# Appendix: Limits and scaling of configuration-test errors

## A.1 The quadratic law

Consider a spherical, spin-unpolarised Kohn–Sham atom with valence occupations $f_i$, treated with all electrons (AE) and with a pseudopotential (PS). The pseudopotential is generated and unscreened at a reference configuration $f^0$, so that the valence eigenvalues $\varepsilon_i$ of the two treatments coincide there, and is then held fixed. Potentials vanish at infinity, and an error means PS minus AE. With $x_i=f_i-f_i^0$, the excitation-energy error is

$$D(x)=\left[E^{\rm PS}(f^0+x)-E^{\rm PS}(f^0)\right]-\left[E^{\rm AE}(f^0+x)-E^{\rm AE}(f^0)\right].$$

We assume that $D$ is smooth, with one-sided derivatives at an empty or full shell. For self-consistent solutions of a differentiable functional, Janak's theorem gives $\partial E/\partial f_i=\varepsilon_i$. The gradient of $D$ is therefore the eigenvalue error $\delta\varepsilon_i$, which vanishes at $x=0$.

Define the hardness $H_{ij}=\partial\varepsilon_i/\partial f_j$, its error $\Delta H_{ij}=H^{\rm PS}_{ij}-H^{\rm AE}_{ij}$, and $\Delta T_{ijl}=\partial\Delta H_{ij}/\partial f_l$, each evaluated at the reference. Taylor's theorem gives

$$D=\frac12\sum_{ij}\Delta H_{ij}x_ix_j+\frac16\sum_{ijl}\Delta T_{ijl}x_ix_jx_l+O(x^4),\tag{A1}$$

$$\delta\varepsilon_i=\sum_j\Delta H_{ij}x_j+\frac12\sum_{jl}\Delta T_{ijl}x_jx_l+O(x^3).\tag{A2}$$

For two targets at $x=m\pm d/2$, the error in their energy difference is, through third order,

$$D(m+\tfrac d2)-D(m-\tfrac d2)=\sum_{ij}\Delta H_{ij}m_id_j+\sum_{ijl}\Delta T_{ijl}\left(\frac{m_im_jd_l}{2}+\frac{d_id_jd_l}{24}\right).\tag{A3}$$

A midway reference has $m=0$. The difference is then odd in $d$, so every even order cancels, although each target keeps the quadratic error $\frac18\sum_{ij}\Delta H_{ij}d_id_j$.

## A.2 Dimensions and crossovers

Let a single occupation vary, with $\Delta H$ and $\Delta T$ nonzero. Occupations are pure numbers, so both coefficients are energies. Their ratio defines the excitation at which the cubic term of (A1) equals the quadratic one in magnitude:

$$x_*=3\left|\Delta H/\Delta T\right|.$$

**Excitation size.** For $|x|\ll x_*$, the leading relative correction has magnitude $|x|/x_*$ for the energy and $3|x|/(2x_*)$ for the eigenvalue.

**Position of the reference.** Take $|d|\ll x_*$ and let the coefficients vary smoothly with the reference. A reference at the initial target gives the leading error $\Delta H d^2/2$, and a midway reference gives $\Delta T d^3/24$. Their ratio has magnitude $|d|/(4x_*)$. An offset from the midpoint adds $\Delta H\,md$, which overtakes the cubic remainder at $|m|=d^2/(8x_*)$.

**Imperfect matching.** If the eigenvalues differ by $b$ at the reference, $D$ gains a term $bx$, which exceeds the quadratic term for $|x|<2|b/\Delta H|$. Its contribution $bd$ to (A3) survives at $m=0$ and exceeds the cubic remainder for $|b|>|\Delta T|d^2/24$.

## A.3 A frozen-core model of magnesium

Let $n$ be the 3s occupation, so that $n=2,1,0$ denote Mg, Mg⁺ and Mg²⁺. The model rests on three premises.

1. The core has $N_c$ electrons, a root-mean-square radius $r_c$ when bare, and one degree of freedom, a dilation by $1+q$. Its kinetic energy is $(k/2)(1+q)^{-2}$, with $k=\kappa N_cE_ha_0^2/r_c^2$. Here $E_h$ is the hartree, $a_0$ the Bohr radius and $\kappa$ a shape factor. The virial theorem for the bare Coulomb-bound core then fixes its potential energy as $-k(1+q)^{-1}$.
2. The valence density is uniform over the core and equals $3u(n)/(4\pi r_v^3)$, with a valence length $r_v>r_c$ and $u=n+\lambda n(2-n)/2$. The parameter $\lambda>0$ makes the density per electron grow on ionisation.
3. The AE atom relaxes $q$ to its local minimum. The PS atom keeps the value $q_0$ of the reference $n_0$ and has no further error.

By Poisson's equation, a core electron at radius $r$ has the potential energy $-uE_ha_0r^2/(2r_v^3)$ in the valence charge, relative to the centre. Collecting terms independent of $q$ in $E_v(n)$, which cancels from $D$, we obtain the total energy

$$W=E_v(n)+\frac k2\frac{q^2}{(1+q)^2}-\frac\gamma2\,u(n)(1+q)^2,\qquad \gamma=\frac{N_cE_ha_0r_c^2}{r_v^3}.\tag{A4}$$

The energies $k$ and $\gamma$ combine into an error scale and a dimensionless coupling,

$$C=\frac{\gamma^2}{k}=\frac{N_c}{\kappa}E_h\left(\frac{r_c}{r_v}\right)^6,\qquad \eta=\frac\gamma k=\frac{r_c^4}{\kappa a_0r_v^3}.$$

Thus $D/C$ is a function of $n$, $n_0$, $\eta$ and $\lambda$.

## A.4 Weak and strong coupling

The condition $\partial W/\partial q=0$ reads $q/(1+q)^4=\eta u$. It also makes the two eigenvalues $dE/dn$ coincide at $n_0$. With subscripts denoting derivatives, $H^{\rm PS}=W_{nn}$ and $H^{\rm AE}=W_{nn}-W_{qn}^2/W_{qq}$, so

$$\Delta H=Cs^2\,\frac{(1+q_0)^6}{1-3q_0},\qquad s=u'(n_0)=1+\lambda(1-n_0).\tag{A5}$$

**Weak coupling.** For $\eta u\ll1$ the minimum lies at $q=\eta u+4\eta^2u^2+\dots$. Writing $u_0=u(n_0)$, we find $\Delta H=Cs^2(1+9\eta u_0+\dots)$. The leading hardness error scales as the sixth power of $r_c/r_v$.

**Strong coupling.** The function $q/(1+q)^4$ has a quadratic maximum of $27/256$ at $q=1/3$. For $s\ne0$, $\Delta H$ therefore diverges as $(27/256-\eta u_0)^{-1/2}$. Beyond this coupling the model has no minimum.

For the double ionisation energy $I=E(0)-E(2)$, integrating $\partial W/\partial u$ along the frozen and relaxed paths gives

$$\delta I=\gamma(1+q_0)^2-\frac\gamma2\int_0^2(1+q)^2\,du=2C(u_0-1)+C\eta\,(9u_0^2-12)+O(C\eta^2).\tag{A6}$$

The expansion uses $(1+q)^2=1+2\eta u+9\eta^2u^2+\dots$. The neutral reference gives $\delta I\simeq2C(1+12\eta)$. For small $\lambda$ and $\eta$, the Mg⁺ reference gives $\delta I\simeq C(\lambda-3\eta)$, which changes sign at $\lambda\simeq3\eta$.

## A.5 Small and large valence contraction

At leading order in $\eta u$, the frozen core costs the energy $k(q-q_0)^2/2$. With $x=n-n_0$,

$$D=\frac C2(u-u_0)^2=\frac C2\left(s^2x^2-s\lambda x^3+\frac{\lambda^2x^4}{4}\right),\qquad\delta\varepsilon=C(u-u_0)\,u'(n).\tag{A7}$$

Hence $\Delta H=Cs^2$, $\Delta T=-3Cs\lambda$ and $x_*=|s|/\lambda$. The quadratic term is the largest for $|x|<x_*$, the cubic term for $x_*<|x|<4x_*$, and the quartic term beyond. For $|x|\gg x_*$, $D\simeq C\lambda^2x^4/8$, with leading relative correction $-4s/(\lambda x)$.

The crossover $x_*$ falls inside the range $0\le n\le2$ when $\lambda>1/3$ for the neutral reference and when $\lambda>1$ for Mg⁺.

The neutral reference has $\delta I=2C$ for any $\lambda$, whereas the quadratic law predicts $2C(1-\lambda)^2$. At $\lambda=1$ the hardness error vanishes and the whole of $\delta I$ is quartic. The Mg⁺ reference has $\delta I=C\lambda$, so it is the better choice for $\lambda<2$ and the worse for $\lambda>2$.

The leading term of (A6) vanishes at $u_0=1$, that is, at the reference occupation

$$n_{\rm opt}=1-\frac{\sqrt{1+\lambda^2}-1}{\lambda}=\begin{cases}1-\lambda/2+\lambda^3/8+\dots,&\lambda\ll1,\\[2pt] 1/\lambda-1/(2\lambda^2)+\dots,&\lambda\gg1.\end{cases}$$

The small-$\lambda$ shift $\lambda/2$ equals the offset $d^2/(8x_*)$ of Section A.2 for $|d|=2$.

## A.6 Numbers for Mg → Mg²⁺

Take $N_c$ = 10 and the assumed parameters $r_c$ = 0.4 Å, $r_v$ = 1.3 Å, $\kappa$ = 10 and $\lambda$ = 0.2. The values below are those of this model. The error scale is $C$ = 23.1 meV and the coupling is $\eta$ = 0.00220.

The table uses (A7) except where another equation is named. The single ionisation energies are $I_1=E(1)-E(2)$ and $I_2=E(0)-E(1)$.

| Quantity | Neutral reference | Mg⁺ reference |
|---|---|---|
| $\Delta H$ (meV) | 14.8 | 23.1 |
| $x_*$ | 4 | 5 |
| $\delta I_1$ (meV) | 9.35 | −9.35 |
| $\delta I_2$ (meV) | 36.8 | 14.0 |
| $\delta I$ (meV) | 46.2 | 4.62 |
| $\delta I$, quadratic term of (A1) (meV) | 29.6 | 0 |
| $\delta I$, (A4) minimised numerically (meV) | 47.4 | 4.56 |
| $\delta\varepsilon$ at Mg²⁺ (meV) | −55.4 | −30.5 |
| $\delta\varepsilon$ at Mg²⁺, linear term of (A2) (meV) | −29.6 | −23.1 |

At leading order in $\eta$, the quadratic law recovers 64 percent of $\delta I$ from the neutral reference. Moving the reference to Mg⁺ divides $\delta I$ by $2/\lambda$ = 10. The errors $\delta I_1$ and $\delta I_2$ then have opposite signs, while the magnitude of $\delta I_1$ is unchanged. An eigenvalue mismatch of $|b|=C\lambda/2$ = 2.31 meV would contribute as much as the remaining $\delta I$. With matched eigenvalues, that remainder vanishes at $n_{\rm opt}$ = 0.901.

Where should the reference be placed, and does the quadratic law find that place? The plot shows $\delta I$ against $n_0$ for $C$ = 23.1 meV, $\eta$ = 0.00220 and $\lambda$ = 0.2: the leading-order result $2C(u_0-1)$ stays close to the numerical minimisation of (A4) and changes sign at $n_{\rm opt}$. The quadratic law, $2Cs^2(n_0-1)$, puts the zero at the midpoint $n_0=1$ instead, and falls increasingly short of the error as the reference approaches the neutral atom.

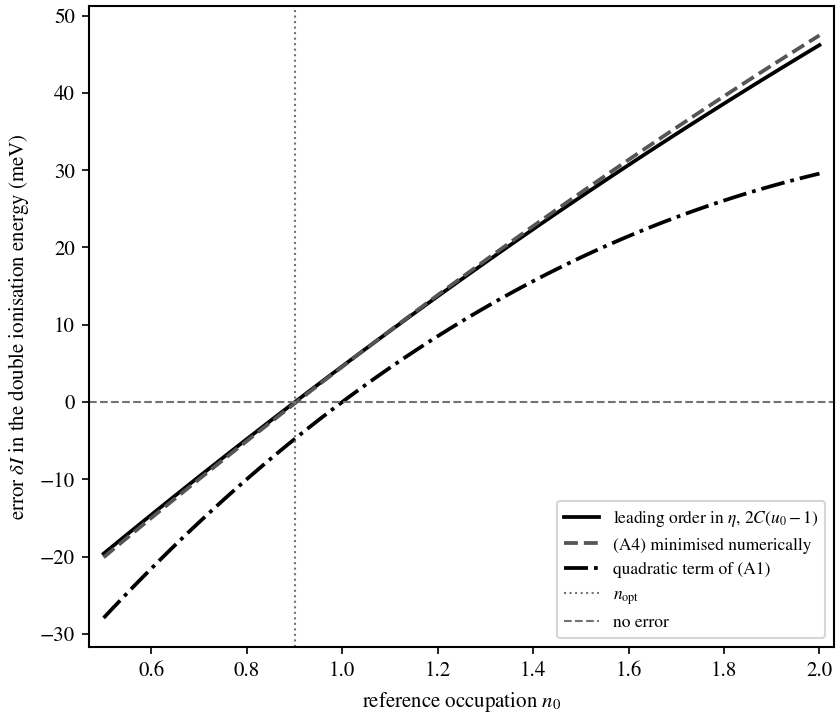

